# Diffusion modes and the fundamental decay time of an afterglow

**Student:** The source of a plasma is switched off. Why should its density fall at one definite rate? Electrons and ions diffuse very differently.

**Lecturer:** Let me state the premises first. The plasma has electrons and one species of singly charged positive ion, in a gas at rest. Both densities equal $n(\mathbf r,t)$. After switch-off there is no creation and no loss in the volume. The mobilities $\mu_i,\mu_e>0$ and diffusion coefficients $D_i,D_e$ are uniform and constant, there is no magnetic field, and the fluxes are

$$\boldsymbol\Gamma_i=\mu_i n\mathbf E-D_i\nabla n,\qquad \boldsymbol\Gamma_e=-\mu_e n\mathbf E-D_e\nabla n .$$

Finally, no net current flows at any point: $\boldsymbol\Gamma_i=\boldsymbol\Gamma_e=\boldsymbol\Gamma$. Equating the two expressions gives the field,

$$\mathbf E=\frac{D_i-D_e}{\mu_i+\mu_e}\,\frac{\nabla n}{n}.$$

Put this back into either flux:

$$\boldsymbol\Gamma=-D_a\nabla n,\qquad D_a=\frac{\mu_iD_e+\mu_eD_i}{\mu_i+\mu_e}.$$

So the two species share one coefficient. Continuity, $\partial n/\partial t+\nabla\cdot\boldsymbol\Gamma=0$, becomes

$$\frac{\partial n}{\partial t}=D_a\nabla^2 n .$$

**Student:** And at the wall you set $n=0$. How can particles leave where there are none?

**Lecturer:** The flux depends on the gradient of $n$, and a gradient can be nonzero where $n$ vanishes. The condition $n=0$ is the last premise: it represents a perfectly absorbing wall within the diffusion model.

## Separating time from space

**Lecturer:** Try $n=T(t)\,\varphi(\mathbf r)$ and divide by $D_aT\varphi$:

$$\frac{1}{D_aT}\frac{dT}{dt}=\frac{\nabla^2\varphi}{\varphi}.$$

The left side depends on time alone, the right side on position alone, so both equal a constant. Call it $-1/\Lambda^2$.

**Student:** You have just assumed that it is negative.

**Lecturer:** Then let us prove it. Multiply $-\nabla^2\varphi=\lambda\varphi$ by $\varphi$ and integrate over the volume. Integration by parts leaves no surface term, because $\varphi=0$ on the wall:

$$\int|\nabla\varphi|^2\,dV=\lambda\int\varphi^2\,dV .$$

Both integrals are positive, since a constant $\varphi$ that vanishes on the wall would be zero everywhere. Hence $\lambda>0$, and we may write $\lambda=1/\Lambda^2$. The time equation gives

$$T(t)=T(0)\,e^{-D_at/\Lambda^2},\qquad \tau=\frac{\Lambda^2}{D_a}.$$

The length $\Lambda$ is the diffusion length of the mode.

**Student:** A real initial profile need not be one of these modes.

**Lecturer:** It is a sum of them. For a bounded region with zero boundary values, the spectral theorem for the Laplacian supplies a complete orthogonal set $\varphi_k$. Therefore

$$n(\mathbf r,t)=\sum_k c_k\varphi_k(\mathbf r)\,e^{-D_at/\Lambda_k^2},\qquad c_k=\frac{\int n(\mathbf r,0)\varphi_k\,dV}{\int\varphi_k^2\,dV}.$$

## Recognising the lowest mode

**Student:** How will you know that you have found the slowest mode, and not merely a slow one?

**Lecturer:** By its sign. Suppose $\psi$ is a mode with eigenvalue $\lambda$ that is positive throughout the interior. Take any smooth $u$ that vanishes near the wall, and write $u=\psi g$. Expanding the gradient gives

$$|\nabla u|^2=\nabla\psi\cdot\nabla(\psi g^2)+\psi^2|\nabla g|^2 .$$

Integrate the first term by parts and use $-\nabla^2\psi=\lambda\psi$:

$$\int|\nabla u|^2dV=\lambda\int u^2dV+\int\psi^2|\nabla g|^2dV\;\ge\;\lambda\int u^2dV .$$

Such functions $u$ approximate every mode, together with its gradient, in the mean-square sense. The inequality therefore holds for every mode, and no mode has an eigenvalue below $\lambda$. A positive mode is a fundamental mode.

## Slab, cylinder and sphere

**Lecturer:** Start with plates at $x=0$ and $x=L$, and a density that depends on $x$ alone. The solution of $\varphi''=-\varphi/\Lambda^2$ with $\varphi(0)=0$ is $\sin(x/\Lambda)$. The other wall requires $L/\Lambda=k\pi$, so

$$\varphi_k=\sin\frac{k\pi x}{L},\qquad \frac1{\Lambda_k^2}=\left(\frac{k\pi}{L}\right)^2,\qquad k=1,2,3,\dots$$

The fundamental time is $\tau_1=L^2/(\pi^2D_a)$, and $\tau_k=\tau_1/k^2$.

**Student:** So does the first mode above the fundamental die four times faster, or nine times?

**Lecturer:** Four times, if the initial profile contains the $k=2$ mode. Modes with even $k$ are odd about the midplane, so their coefficients vanish for a symmetric initial profile. What remains is $k=2j+1$ with $j=0,1,2,\dots$, and these modes decay $(2j+1)^2$ times faster than the fundamental. In that family the next rate is nine times the first.

**Student:** Now close the sides. Take a cylinder of radius $R$ and length $L$.

**Lecturer:** Put $\varphi=f(r)\sin(\pi z/L)$, with $f$ finite on the axis. Then

$$f''+\frac1r f'+a^2f=0,\qquad a^2=\frac1{\Lambda^2}-\left(\frac{\pi}{L}\right)^2 .$$

For $a>0$ the finite solution is the Bessel function $J_0(ar)$. Choose $aR=j_{0,1}$, the first positive zero of $J_0$, with $j_{0,1}=$ 2.405. Then $f$ vanishes at $r=R$ and is positive inside, and so is the product with the sine. By the sign argument this mode is fundamental:

$$\frac1{\Lambda^2}=\left(\frac{\pi}{L}\right)^2+\left(\frac{j_{0,1}}{R}\right)^2 .$$

The two terms add because the Laplacian is a sum of an axial and a radial part. Side walls raise the decay rate.

**Student:** And a sphere of radius $R$?

**Lecturer:** For a radial mode set $\varphi=w(r)/r$. The radial Laplacian is $\varphi''+2\varphi'/r=w''/r$, so $w''=-w/\Lambda^2$. Finiteness at the centre requires $w(0)=0$, hence $w=\sin(r/\Lambda)$. The choice $\Lambda=R/\pi$ makes $w(R)=0$ and keeps $\varphi$ positive inside. Again the sign argument applies:

$$\frac1{\Lambda^2}=\left(\frac{\pi}{R}\right)^2 .$$

## Can the fundamental be missing?

**Student:** Could I prepare the slab so that the slow mode is absent?

**Lecturer:** No. The initial density is nonnegative and not identically zero, while $\varphi_1$ is positive between the plates. The integral in $c_1$ is therefore positive. Relative to the fundamental, mode $k$ carries the factor $e^{-(k^2-1)t/\tau_1}$, which tends to zero for $k>1$. The late decay is thus the single exponential $e^{-t/\tau_1}$.

**Student:** Show me with a uniform initial density $n_0$. It does not even vanish at the walls.

**Lecturer:** It need not do so at $t=0$: the series represents it in the mean-square sense, and for $t>0$ every term satisfies the wall condition. The coefficients are

$$c_k=\frac{2n_0}{L}\int_0^L\sin\frac{k\pi x}{L}\,dx=\frac{2n_0}{k\pi}\left[1-(-1)^k\right].$$

Even $k$ drop out, as symmetry demands. At the midplane $\sin[(2j+1)\pi/2]=(-1)^j$, so for $t>0$

$$\frac{n(L/2,t)}{n_0}=\frac4\pi\sum_{j=0}^{\infty}\frac{(-1)^j}{2j+1}\,e^{-(2j+1)^2t/\tau_1}.$$

The signs alternate and the magnitudes decrease to zero. Keeping the first term therefore makes an error smaller than the magnitude of the second.

## An N₂ afterglow between plates

**Student:** Then give me a time in milliseconds.

**Lecturer:** Take a model N₂ afterglow between wide plates 3 cm apart, with electrons, ions and gas all at 300 K. At the chosen gas density, assume an ion mobility of 1500 cm²/(V s) and an electron mobility of 10⁷ cm²/(V s). For thermal particles the Einstein relation is $D=\mu k_BT/e$ for each species, where $e$ is the elementary charge. Insert it into $D_a$:

$$D_a=\frac{k_BT}{e}\,\frac{2\mu_i\mu_e}{\mu_i+\mu_e}.$$

The results of the model are:

| Quantity | Value |
|---|---|
| Ambipolar coefficient $D_a$ | 77.5 cm²/s |
| Diffusion length $\Lambda_1=L/\pi$ | 0.955 cm |
| Fundamental decay time $\tau_1$ | 11.8 ms |
| Next symmetric mode, $\tau_3=\tau_1/9$ | 1.31 ms |

Start from a uniform density and wait 5 ms. The fundamental alone gives $n(L/2,t)/n_0=$ 0.8323, and the full series gives 0.8230. The magnitude of the second term is 0.0092, which bounds the difference. From then on the midplane density approaches a pure exponential with decay time 11.8 ms.

The full series starts out nearly flat, then bends down and merges with the straight line of the fundamental, which lies above it at early times. Plotted on a logarithmic scale is the midplane density against time for the uniform initial density, with the plates 3 cm apart, all temperatures at 300 K and the mobilities kept at 1500 and 10⁷ cm²/(V s).

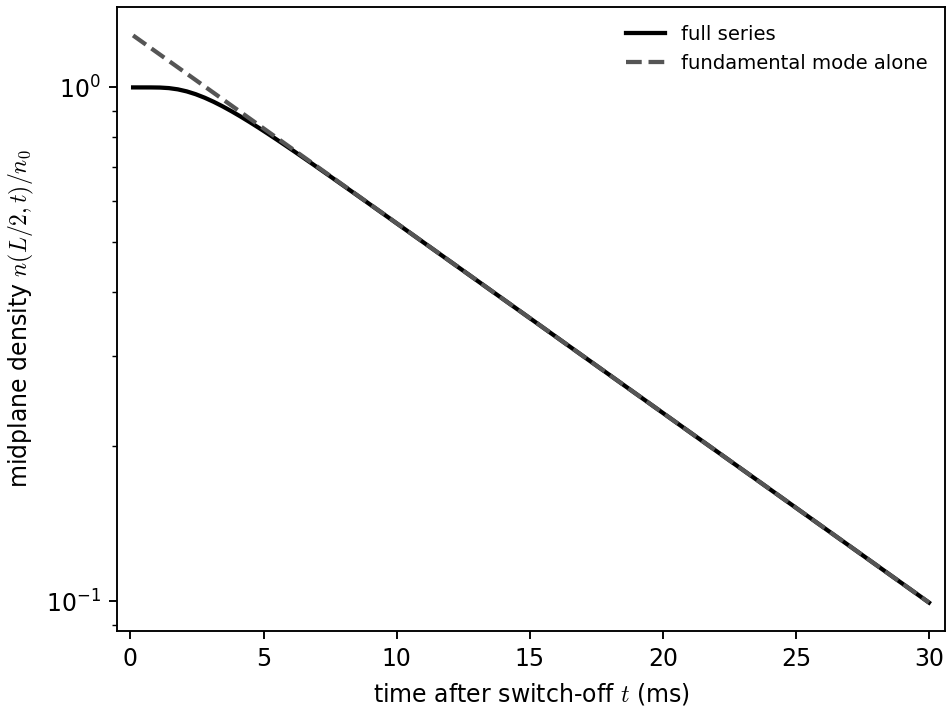

